\section*{Redistribution of a surface dopant sheet buried by growth}

\subsection*{Statement}

A sheet of dopant with dose $Q$ (atoms per area) lies on a crystal surface at $t=0$. The crystal then grows at constant velocity $v>0$. The coordinate $x$ is fixed in the crystal, has its origin at the starting surface and points towards the gas, so the surface stands at $x=vt$ and the crystal fills $x\le vt$. The premises are:
\begin{itemize}
\item one constant diffusivity $D$ in substrate and layer, with no drift field and no reaction;
\item a substrate that extends to $x\to-\infty$;
\item deposited material free of the dopant, and no loss of dopant to the gas.
\end{itemize}
The concentration for $t>0$ is then
\begin{equation}
C(x,t)=Q\left[\frac{e^{-x^2/(4Dt)}}{\sqrt{\pi Dt}}-\frac{v}{2D}\,e^{v(vt-x)/D}\,\operatorname{erfc}\frac{2vt-x}{2\sqrt{Dt}}\right],\qquad x\le vt .
\label{eq:C}
\end{equation}
With the depth below the moving surface, $y=vt-x\ge 0$, the fraction of the dose that lies deeper than $y$ is
\begin{equation}
F(y,t)=\frac12\operatorname{erfc}\frac{y-vt}{2\sqrt{Dt}}+\frac12\,e^{vy/D}\operatorname{erfc}\frac{y+vt}{2\sqrt{Dt}} .
\label{eq:F}
\end{equation}
One dimensionless number, $s=\tfrac12 v\sqrt{t/D}$, governs the shape. For $s\to0$ the profile is a half-Gaussian in the substrate; for $s\to\infty$ it is a full Gaussian centred on the buried interface.

\subsection*{The smallest model: two steps, three cells}

Divide the crystal into cells of width $a$ that ride with the surface, numbered $m=0,1,2,\dots$ from the surface down. In each time step $\tau$ a fraction $p$ of the content of a cell passes one cell deeper and $q=1-p$ passes one cell shallower. The surface cell cannot pass dopant to the gas, so it keeps its share $q$. Growth enters as the excess of $p$ over $q$. Equating the mean displacement $a(p-q)$ to $v\tau$ and the mean square displacement $a^2$ to $2D\tau$ gives
\begin{equation}
p=\frac12\left(1+\frac{va}{2D}\right),\qquad q=\frac12\left(1-\frac{va}{2D}\right),\qquad \tau=\frac{a^2}{2D},\qquad va<2D .
\label{eq:pq}
\end{equation}
The whole dose starts in cell 0. Two steps reach three cells:
\begin{equation}
\begin{pmatrix}1\\0\\0\end{pmatrix}\;\to\;\begin{pmatrix}q\\p\\0\end{pmatrix}\;\to\;\begin{pmatrix}q^2+pq\\pq\\p^2\end{pmatrix}=\begin{pmatrix}q\\pq\\p^2\end{pmatrix}.
\label{eq:two}
\end{equation}
The fraction in cell $m$ and deeper, $F_2(m)$, is therefore
\begin{equation}
F_2(1)=p^2+\frac{p}{q}\,q^2=p,\qquad F_2(2)=p^2 .
\label{eq:F2}
\end{equation}
The split in $F_2(1)$ has the structure of \eqref{eq:F}. Let $S_N$ be the sum of $N$ independent steps, each $+1$ with probability $p$ and $-1$ with probability $q$, with no surface present. For every $N$ the cell model obeys
\begin{equation}
F_N(m)=P(S_N\ge m)+\left(\frac pq\right)^{m}P(S_N\le -m-1).
\label{eq:FN}
\end{equation}
For $N=2$ and $m=1$ the two probabilities are $p^2$ and $q^2$, which reproduces \eqref{eq:F2}. The first term of \eqref{eq:FN} corresponds to the first term of \eqref{eq:F}, the power $(p/q)^m$ to $e^{vy/D}$, and the second probability to the second complementary error function.

The two limits are visible in \eqref{eq:two}. Without growth, $p=q=\tfrac12$, and \eqref{eq:FN} becomes $P(S_N\ge m)+P(S_N\ge m+1)$: the free distribution folded at the surface, the counterpart of the half-Gaussian. As $p\to1$ the second term $pq$ of $F_2(1)$ vanishes, and the free walk alone remains, the counterpart of the full Gaussian.

\subsection*{Numbers}

The setting is a boron dose of $1 \times 10^{12}$ cm$^{-2}$ on a silicon surface, buried by silicon grown at 1100 $^\circ$C. The model takes an assumed diffusivity $D=15$ nm$^2$/s and an assumed growth velocity $v=1.5$ nm/s; the results below are those of the model.

After $t=6$ s the layer is 9 nm thick. Two steps that fill this time have $\tau=t/2$, so that $a=\sqrt{Dt}=9.49$ nm, and \eqref{eq:pq} reduces to $p=(1+s)/2$. With $s=0.474$ this gives $p=0.737$ and $q=0.263$. The three cells hold, from the surface down, the fractions 0.263, 0.194 and 0.543 of the dose.

The table compares the two terms and their sum with the continuum formula \eqref{eq:F} at the same depths. The rows with $N=200$ use \eqref{eq:FN} with cells ten times narrower, so the depths $a$ and $2a$ correspond to $m=10$ and $m=20$.

\begin{center}
\begin{tabular}{llccc}
\hline
depth & model & first term & second term & fraction deeper\\
\hline
$a$ & $N=2$ & 0.543 & 0.194 & 0.737\\
$a$ & $N=200$ & 0.514 & 0.190 & 0.704\\
$a$ & continuum & 0.486 & 0.217 & 0.703\\
$2a$ & $N=2$ & 0.543 & 0 & 0.543\\
$2a$ & $N=200$ & 0.251 & 0.103 & 0.354\\
$2a$ & continuum & 0.229 & 0.124 & 0.352\\
\hline
\end{tabular}
\end{center}

The two-step fractions lie above the continuum values at both depths. The sums for the narrower cells agree with the continuum within 1 percent.

The passage between the two Gaussian forms appears in two quantities at the buried interface. Setting $x=0$ in \eqref{eq:C}, and $y=vt$ in \eqref{eq:F}, gives
\begin{equation}
\rho=\frac{C(0,t)\sqrt{\pi Dt}}{Q}=1-\sqrt\pi\,s\,e^{4s^2}\operatorname{erfc}(2s),\qquad
f=1-F(vt,t)=\frac12\left[1-e^{4s^2}\operatorname{erfc}(2s)\right],
\label{eq:rho}
\end{equation}
where $f$ is the fraction of the dose that has entered the grown layer. A half-Gaussian has $\rho=1$ and $f=0$; a full Gaussian has $\rho=f=\tfrac12$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $vt$ (nm) & $s$ & $\rho$ & $f$ & $C(0,t)$ (cm$^{-3}$)\\
\hline
0.06 & 0.0900 & 0.0474 & 0.924 & 0.0493 & $5.50 \times 10^{18}$\\
6 & 9 & 0.474 & 0.628 & 0.279 & $3.74 \times 10^{17}$\\
600 & 900 & 4.74 & 0.503 & 0.470 & $2.99 \times 10^{16}$\\
\hline
\end{tabular}
\end{center}

Down the table $\rho$ falls towards $\tfrac12$ and $f$ rises towards $\tfrac12$.

The plot below shows the concentration \eqref{eq:C}, scaled as $C\sqrt{\pi Dt}/Q$, against $x/(2\sqrt{Dt})$ at the three times of the table, with $D=15$ nm$^2$/s and $v=1.5$ nm/s held fixed. The profile passes from nearly a half-Gaussian in the substrate to nearly a full Gaussian centred on the buried interface. The steep drop to zero in the curves for 0.06 s and 6 s marks the growing surface, which at 600 s lies beyond the right edge.

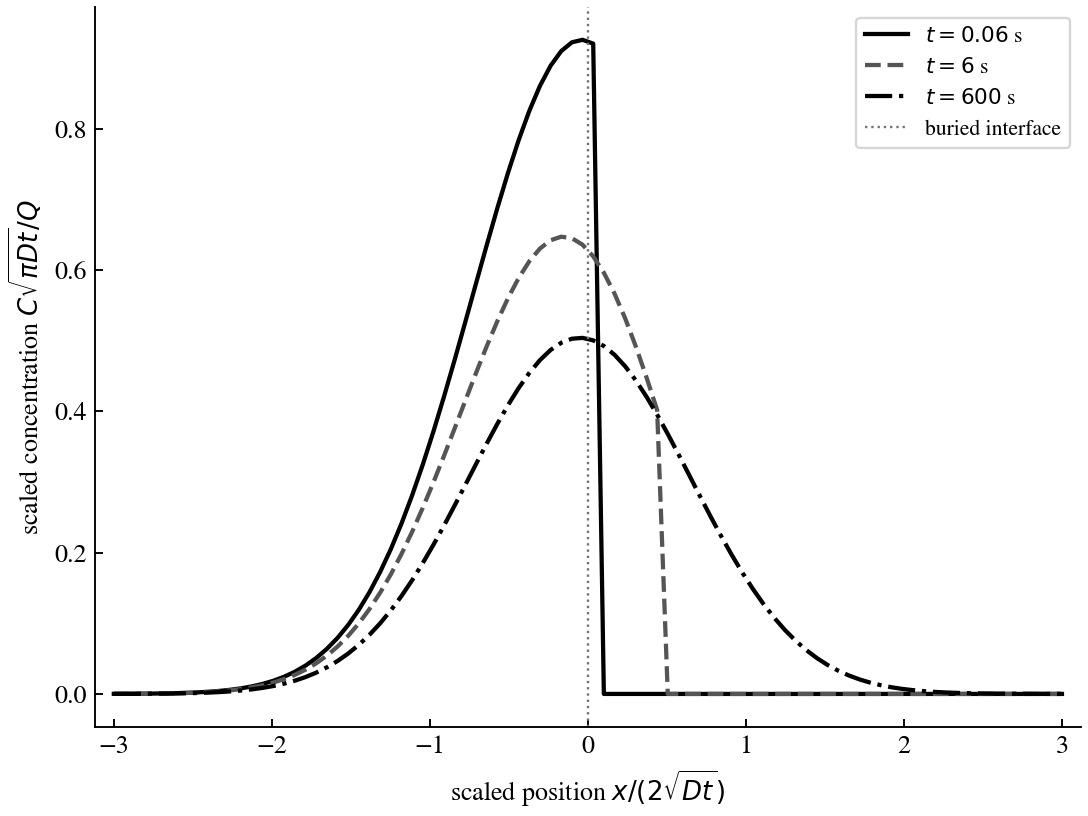

\subsection*{Proof for the cell model}

Dopant is in cell $m\ge1$ or deeper after a step if it was in cell $m-1$ or deeper and moved down, or in cell $m+1$ or deeper and moved up. Hence
\begin{equation}
F_{N+1}(m)=p\,F_N(m-1)+q\,F_N(m+1),\qquad F_N(0)=1,\qquad F_0(m)=0\quad(m\ge1).
\label{eq:rec}
\end{equation}
These conditions fix all $F_N(m)$ step by step, so it suffices that \eqref{eq:FN} satisfies them.

The first term satisfies the recurrence by conditioning on the last step of the free walk. For the second, write $A_N(m)=P(S_N\le-m-1)$. Conditioning on the last step gives $A_{N+1}(m)=p\,A_N(m+1)+q\,A_N(m-1)$, and therefore
\begin{equation}
\left(\frac pq\right)^{m}A_{N+1}(m)=q\left(\frac pq\right)^{m+1}A_N(m+1)+p\left(\frac pq\right)^{m-1}A_N(m-1),
\end{equation}
which is the recurrence again. At $m=0$ the two terms add to $P(S_N\ge0)+P(S_N\le-1)=1$. At $N=0$ and $m\ge1$ both vanish. This proves \eqref{eq:FN}.

\subsection*{From cells to the continuum}

Hold $y=ma$ and $t=N\tau$ fixed and let $a\to0$. By \eqref{eq:pq} the free displacement $aS_N$ has mean $vt$ and variance $2Dt\,[1-(va/2D)^2]\to2Dt$. The central limit theorem for bounded independent steps turns the two probabilities in \eqref{eq:FN} into $\tfrac12\operatorname{erfc}[(y\mp vt)/(2\sqrt{Dt})]$, with the upper sign for the first. The weight becomes
\begin{equation}
\left(\frac pq\right)^{y/a}=\left(\frac{1+va/2D}{1-va/2D}\right)^{y/a}\to e^{vy/D}.
\end{equation}
Equation \eqref{eq:FN} thus tends to \eqref{eq:F} term by term.

\subsection*{Direct proof for the continuum}

\paragraph{Equations.} In the crystal $\partial_tC=D\,\partial_x^2C$. Conservation of the dose requires
\begin{equation}
0=\frac{d}{dt}\int_{-\infty}^{vt}C\,dx=\left[vC+D\,\frac{\partial C}{\partial x}\right]_{x=vt}.
\label{eq:bc}
\end{equation}
For the fraction $F$ deeper than $y$, with $\partial_yF=-C/Q$, these conditions become
\begin{equation}
\frac{\partial F}{\partial t}=D\,\frac{\partial^2F}{\partial y^2}-v\,\frac{\partial F}{\partial y},\qquad F(0,t)=1,\qquad F(\infty,t)=0 .
\label{eq:pde}
\end{equation}
The initial sheet at the surface means that the mean depth $\int_0^\infty F\,dy$ tends to zero as $t\to0$.

\paragraph{Solution.} The first term of \eqref{eq:F} is a diffusion solution carried along at velocity $v$, so it satisfies \eqref{eq:pde}. Inserting $e^{vy/D}g(y,t)$ leaves $\partial_tg=D\,\partial_y^2g+v\,\partial_yg$, which a diffusion solution in the variable $y+vt$ satisfies; the second term has this form. At $y=0$ the sum is $\tfrac12[\operatorname{erfc}(-s)+\operatorname{erfc}(s)]=1$, and both terms vanish as $y\to\infty$.

\paragraph{Concentration.} Since $vy/D-(y+vt)^2/(4Dt)=-(y-vt)^2/(4Dt)$, the derivatives of the two error functions contribute equal Gaussians to $-\partial_yF$. Their sum is the first term of \eqref{eq:C}, and the derivative of $e^{vy/D}$ supplies the second. With $z=(2vt-x)/(2\sqrt{Dt})$ the result factorises:
\begin{equation}
C=\frac{Q\,e^{-x^2/(4Dt)}}{\sqrt{\pi Dt}}\left[1-\sqrt\pi\,s\,e^{z^2}\operatorname{erfc}z\right].
\label{eq:fac}
\end{equation}
In the crystal $z\ge s$, and $\sqrt\pi\,z\,e^{z^2}\operatorname{erfc}z<1$ for $z>0$, so the bracket lies between 0 and 1 and $C$ is positive.

\paragraph{Initial state.} By \eqref{eq:fac}, $C/Q$ is at most twice a normalised Gaussian in $y$ with mean $vt$ and variance $2Dt$. The mean depth is then at most $2(vt+\sqrt{2Dt})$, which tends to zero with $t$.

\paragraph{Uniqueness.} Let $W$ be the difference of two solutions with non-negative concentrations, smooth for $t>0$ and decaying with their derivatives at great depth. Multiplying the equation for $W$ by $2W$ and integrating gives
\begin{equation}
\frac{d}{dt}\int_0^\infty W^2\,dy=-2D\int_0^\infty\left(\frac{\partial W}{\partial y}\right)^2dy\le0,
\end{equation}
because $W$ vanishes at both ends. Both fractions lie between 0 and 1, so $\int W^2dy\le\int|W|\,dy$, which is at most the sum of the two mean depths and tends to zero as $t\to0$. Hence $W=0$.

\paragraph{Limits.} Fix $\xi=x/(2\sqrt{Dt})$, so that $z=2s-\xi$. For $s\to0$ with $\xi\le0$ the bracket in \eqref{eq:fac} tends to 1, and the half-Gaussian in $x<0$ carries the dose $Q$. For $s\to\infty$, $\sqrt\pi\,z\,e^{z^2}\operatorname{erfc}z\to1$ and $s/z\to\tfrac12$, so the bracket tends to $\tfrac12$:
\begin{equation}
C\to\frac{Q}{2\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)} .
\end{equation}
This is the full Gaussian, with half the dose on each side of the buried interface.